# Why does the surface-potential equation lose its solution just above flat band, and how can it be made well posed?

**Question.** I am solving for the surface potential of an n-channel MOS structure on p-type germanium. With potentials in units of $kT/q$, I use

$$(x_g-x)^2=G^2F_P(x),$$

$$F_P(x)=e^{-x}+x-1+r\left(e^{x-v}-x-e^{-v}\right),\qquad r=(n_i/N)^2 .$$

Here $x$ is the surface potential, $x_g$ the gate voltage above flat band, $v\ge 0$ the splitting of the quasi-Fermi levels, and $N$ the hole density where the potential is zero. For $v>0$ and small positive $x$, $F_P$ comes out negative, although it should be the square of a field. Where does this come from? Which form has a solution at every gate voltage, and what is $x$ near flat band?

---

## Answer

The minority term in $F_P$ belongs to a body that is not neutral at the point where the field is set to zero. If neutrality is imposed at the same $v$ that governs the electrons, the minority term becomes $re^{-v}(e^x-x-1)$. The equation then has one physical root for every $x_g$, and near flat band

$$x\simeq\frac{x_g}{1+G\sqrt{(1+re^{-v})/2}} ,$$

which tends to $x_g/(1+G/\sqrt2)$ when $re^{-v}\to0$.

### 1. Premises and conventions

- The body is semi-infinite and uniformly doped p-type, with ionised acceptor density $N_A$. The depth $z$ runs from the surface ($z=0$) into the body.
- The potential $\psi(z)$ is zero in the neutral bulk. I write $\phi_t=kT/q$, $u=\psi/\phi_t$ and $x=u(0)$.
- Carriers obey Boltzmann statistics, and both quasi-Fermi levels are constant in $z$. The electron level lies $q\phi_t v$ below the hole level, so $np=n_i^2e^{-v}$.
- The field varies along $z$ only.
- $C_{ox}$ is the oxide capacitance per area. The flat-band voltage $V_{FB}$ is the gate voltage at which the surface potential and surface field vanish at the given $v$. Any oxide charge is independent of bias and is contained in $V_{FB}$.

With $N$ the hole density at $u=0$, the carrier densities are

$$p=Ne^{-u},\qquad n=\frac{n_i^2}{N}e^{u-v}=Nr\,e^{-v}e^{u}.$$

I abbreviate $a=re^{-v}$ and take $0<r<1$.

### 2. Neutrality fixes the linear term

Deep in the body both $u$ and $du/dz$ tend to zero. The charge density must vanish there, because a non-zero limit would make $d^2u/dz^2$ tend to a non-zero constant and $du/dz$ grow without bound. Hence

$$N-Na-N_A=0\quad\Rightarrow\quad N_A=N(1-a).$$

The charge density at potential $u$ is therefore

$$\rho=q(p-n-N_A)=-qN\left[1-e^{-u}+a(e^{u}-1)\right].$$

With $\varepsilon_s$ the permittivity of the semiconductor, Poisson's equation $d^2\psi/dz^2=-\rho/\varepsilon_s$ becomes

$$\frac{d^2u}{dz^2}=\frac{qN}{\varepsilon_s\phi_t}\left[1-e^{-u}+a(e^{u}-1)\right].$$

Multiply by $2\,du/dz$ and integrate from the deep bulk, where $u=0$ and $du/dz=0$:

$$\left(\frac{du}{dz}\right)^2=\frac{2qN}{\varepsilon_s\phi_t}F(u),$$

$$F(u)=\int_0^u\left[1-e^{-t}+a(e^{t}-1)\right]dt=e^{-u}+u-1+a\left(e^{u}-u-1\right).$$

This is the replacement form. If $N_A$ is prescribed instead of $N$, the condition $N-n_i^2e^{-v}/N=N_A$ has the positive root

$$N=\tfrac12\left(N_A+\sqrt{N_A^2+4n_i^2e^{-v}}\right),$$

and this value is used in $r$ and $G$.

### 3. What goes wrong in the original form

Subtracting the two forms gives

$$F_P(x)=F(x)-\delta x,\qquad \delta=r(1-e^{-v}).$$

They differ by a linear term, that is, by a constant charge density. Differentiating $F_P$ shows that its fixed charge corresponds to an acceptor density $N(1-r)$. This is the neutrality condition at $v=0$, whereas the electrons are evaluated at $v$. The charge density at $u=0$ is then $qN\delta$, which is positive for $v>0$, so zero field deep in the body contradicts Poisson's equation.

The range of negative $F_P$ follows from convexity. Since

$$F''(x)=e^{-x}+ae^{x}>0,\qquad F(0)=F'(0)=0,$$

the ratio $F(x)/x$ increases strictly for $x>0$. It starts from 0 and grows without bound because of the term $ae^x/x$. It therefore equals $\delta$ at one point $x_0>0$, and

$$F_P(x)<0\quad\text{for}\quad 0<x<x_0 .$$

To locate $x_0$, expand $F$:

$$F(x)=\frac{1+a}{2}x^2-\frac{1-a}{6}x^3+O(x^4).$$

The condition $F(x_0)/x_0=\delta$ reads

$$\frac{1+a}{2}x_0-\frac{1-a}{6}x_0^2+O(x_0^3)=\delta .$$

Solving order by order in $\delta$ gives

$$x_0=\frac{2\delta}{1+a}+\frac{4(1-a)}{3(1+a)^3}\delta^2+O(\delta^3).$$

To first order in $r$ this is $x_0\simeq2r(1-e^{-v})$.

### 4. The gate equation and its sign

The oxide carries the voltage $\varepsilon_sE_s/C_{ox}$, where $E_s=-\phi_t\,(du/dz)_{z=0}$ is the surface field. Thus

$$V_G-V_{FB}=\phi_t x+\frac{\varepsilon_sE_s}{C_{ox}}.$$

The sign of $E_s$ follows from the first integral. Both brackets in

$$F(u)=(e^{-u}+u-1)+a(e^{u}-u-1)$$

are positive for $u\ne0$, because $e^t>1+t$ for $t\neq0$. So $du/dz$ cannot vanish while $u\ne0$.

Take $x>0$. As long as $u>0$, the derivative keeps one sign. A positive sign would keep $u$ above $x$ at all depths, contradicting $u\to0$. The derivative at the surface is therefore negative and $E_s>0$. For $x<0$ the same argument gives $E_s<0$, and for $x=0$ the first integral gives $E_s=0$.

Dividing the gate equation by $\phi_t$ yields

$$x_g=x+G\,S(x),\qquad S(x)=\operatorname{sgn}(x)\sqrt{F(x)},$$

$$x_g=\frac{V_G-V_{FB}}{\phi_t},\qquad G=\frac{1}{C_{ox}}\sqrt{\frac{2q\varepsilon_sN}{\phi_t}} .$$

Squaring gives $(x_g-x)^2=G^2F(x)$, but discards the sign. For $x_g>0$ the squared equation also has a root at negative $x$: at $x=0$ its left side is larger, while for $x\to-\infty$ the exponential in $F$ makes the right side larger. That root has the wrong field direction. The physical root is selected by the signed equation.

**Consequence for the original form.** Use $F_P$ with the same sign rule and let $v>0$.

- For $x<0$, $F_P=F+\delta|x|>0$, and the signed equation gives $x_g<0$.
- For $x=0$, it gives $x_g=0$.
- For $0<x<x_0$, the square root is not real.
- For $x\ge x_0$, it gives $x_g\ge x_0$.

No surface potential is therefore assigned to gate voltages in the interval $0<x_g<x_0$.

### 5. The replacement form has one root for every gate voltage

Differentiating $F$ and factoring,

$$F'(x)=1-e^{-x}+a(e^x-1)=(1-e^{-x})(1+ae^{x}),$$

which has the sign of $x$. For $x\ne0$ this gives

$$S'(x)=\frac{\operatorname{sgn}(x)F'(x)}{2\sqrt{F(x)}}>0 .$$

At $x=0$, write $F(x)=x^2g(x)$. The function $g$ is smooth and positive, with $g(0)=(1+a)/2$. Then $S(x)=x\sqrt{g(x)}$ is smooth through zero, and

$$S'(0)=\sqrt{\frac{1+a}{2}} .$$

So $x+GS(x)$ is continuous and strictly increasing. It is at least $x$ for $x>0$ and at most $x$ for $x<0$, so it takes every real value. By the intermediate value theorem and monotonicity, each real $x_g$ has exactly one solution $x$ of the signed equation.

This solution has the sign of $x_g$ and satisfies $|x|\le|x_g|$. Conversely, a root of the squared equation between 0 and $x_g$ has $x_g-x$ of the correct sign, so it is this solution. For a numerical solver, 0 and $x_g$ therefore bracket the physical root.

The inverse function theorem gives a smooth $x(x_g)$, with

$$\frac{dx}{dx_g}=\frac{1}{1+GS'(x)},$$

which lies between 0 and 1.

### 6. The solution near flat band

The expansion of $F$ in section 3 gives

$$S(x)=x\sqrt{\frac{1+a}{2}-\frac{1-a}{6}x+O(x^2)}
=\sqrt{\frac{1+a}{2}}\,x-\frac{1-a}{6\sqrt{2(1+a)}}\,x^2+O(x^3).$$

Define

$$A=1+G\sqrt{\frac{1+a}{2}},\qquad B=\frac{G(1-a)}{6\sqrt{2(1+a)}} .$$

The gate equation is then $x_g=Ax-Bx^2+O(x^3)$. Insert $x=\alpha x_g+\beta x_g^2$. The first order requires $A\alpha=1$, and the second requires $A\beta=B\alpha^2$. Hence

$$\boxed{\,x=\frac{x_g}{A}+\frac{B}{A^3}x_g^2+O(x_g^3),\qquad A=1+G\sqrt{\frac{1+re^{-v}}{2}}\,}$$

For $re^{-v}\to0$ the leading term becomes $x_g/(1+G/\sqrt2)$.

The linear coefficient can be checked without the first integral. For small $u$, Poisson's equation becomes $d^2u/dz^2=u/L^2$, with

$$L=\sqrt{\frac{\varepsilon_s\phi_t}{qN(1+a)}} .$$

Its decaying solution is $u=xe^{-z/L}$, so $E_s=\phi_tx/L$. The gate equation gives

$$x_g=x\left(1+\frac{\varepsilon_s}{LC_{ox}}\right),\qquad \frac{\varepsilon_s}{LC_{ox}}=G\sqrt{\frac{1+a}{2}},$$

in agreement with $A$. Near flat band the structure is a capacitive divider formed by $C_{ox}$ and $\varepsilon_s/L$.

### 7. Illustration: germanium at 350 K

Take a neutral-bulk hole density $N=$ 10¹⁵ cm⁻³. The relative permittivity is the compiled value 16.2 (Ioffe Institute, 300 K), which this model also uses at 350 K. The remaining parameters are assumed:

- intrinsic density $n_i=$ 2 × 10¹⁴ cm⁻³ at 350 K;
- oxide thickness 30 nm and oxide relative permittivity 4, which give $C_{ox}$ as permittivity divided by thickness.

The quasi-Fermi splitting is set to 0.1 V and the gate to 1 mV above flat band.

**Parameters.** The thermal voltage is $\phi_t=$ 30.2 mV. This gives

- $v=$ 3.32 and $r=$ 0.0400;
- $a=re^{-v}=$ 0.00145 and $\delta=$ 0.0385;
- $G=$ 1.05 and $x_g=$ 0.0332.

The acceptor density consistent with neutrality is $N(1-a)=$ 9.985 × 10¹⁴ cm⁻³, and the screening length is $L=$ 164 nm.

**Original form.** Its positive zero is at $x_0=$ 0.0790, compared with 0.0771 from the estimate $2r(1-e^{-v})$. In volts, the interval without a physical solution runs from 0 to 2.38 mV above flat band. The chosen gate voltage lies inside it.

The plot below shows $F_P$ and its replacement $F$ near flat band, with $r=$ 0.0400 and $v=$ 3.32 held fixed. The original function dips below zero between $x=0$ and $x_0$, whereas the replacement touches zero only at $x=0$ and is positive on both sides.

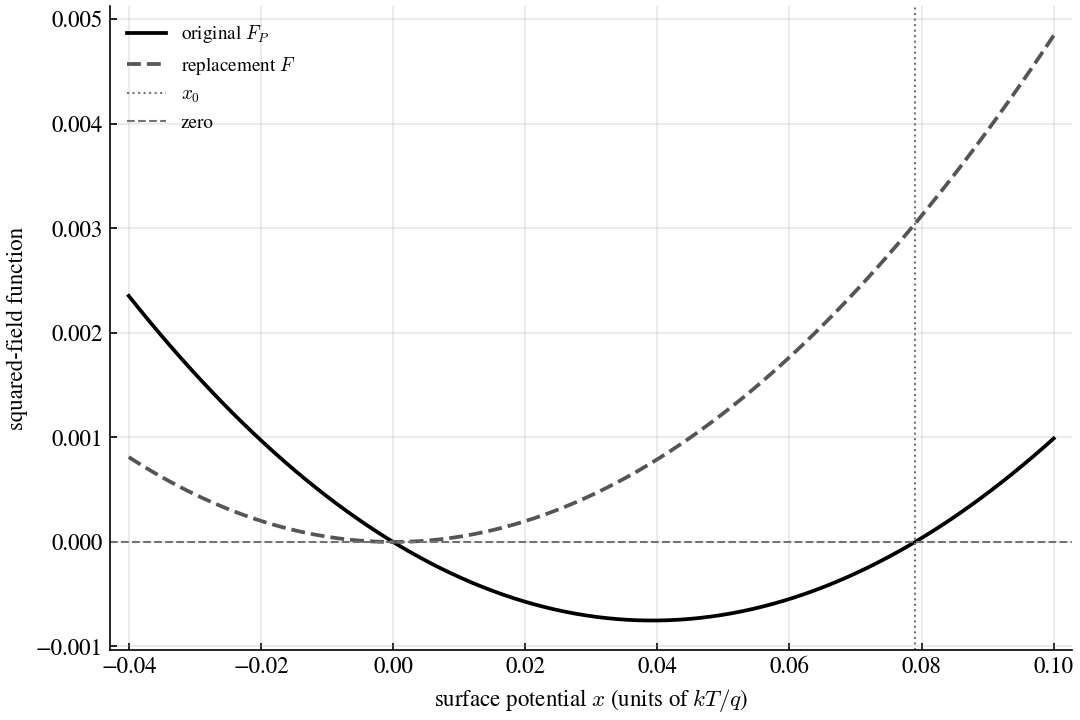

**Replacement form.** The results for the surface potential are:

- linear formula, $\phi_tx_g/A$: 0.5747 mV;
- with the quadratic term: 0.5755 mV;
- numerical root of the signed equation: 0.5755 mV.

At this root the original function has the value $F_P=$ −5.54 × 10⁻⁴, which is negative, while the replacement has $F=$ 1.81 × 10⁻⁴, which is positive. In this model, the same gate voltage that has no physical solution in the original form thus has a definite surface potential of 0.576 mV once neutrality is imposed consistently.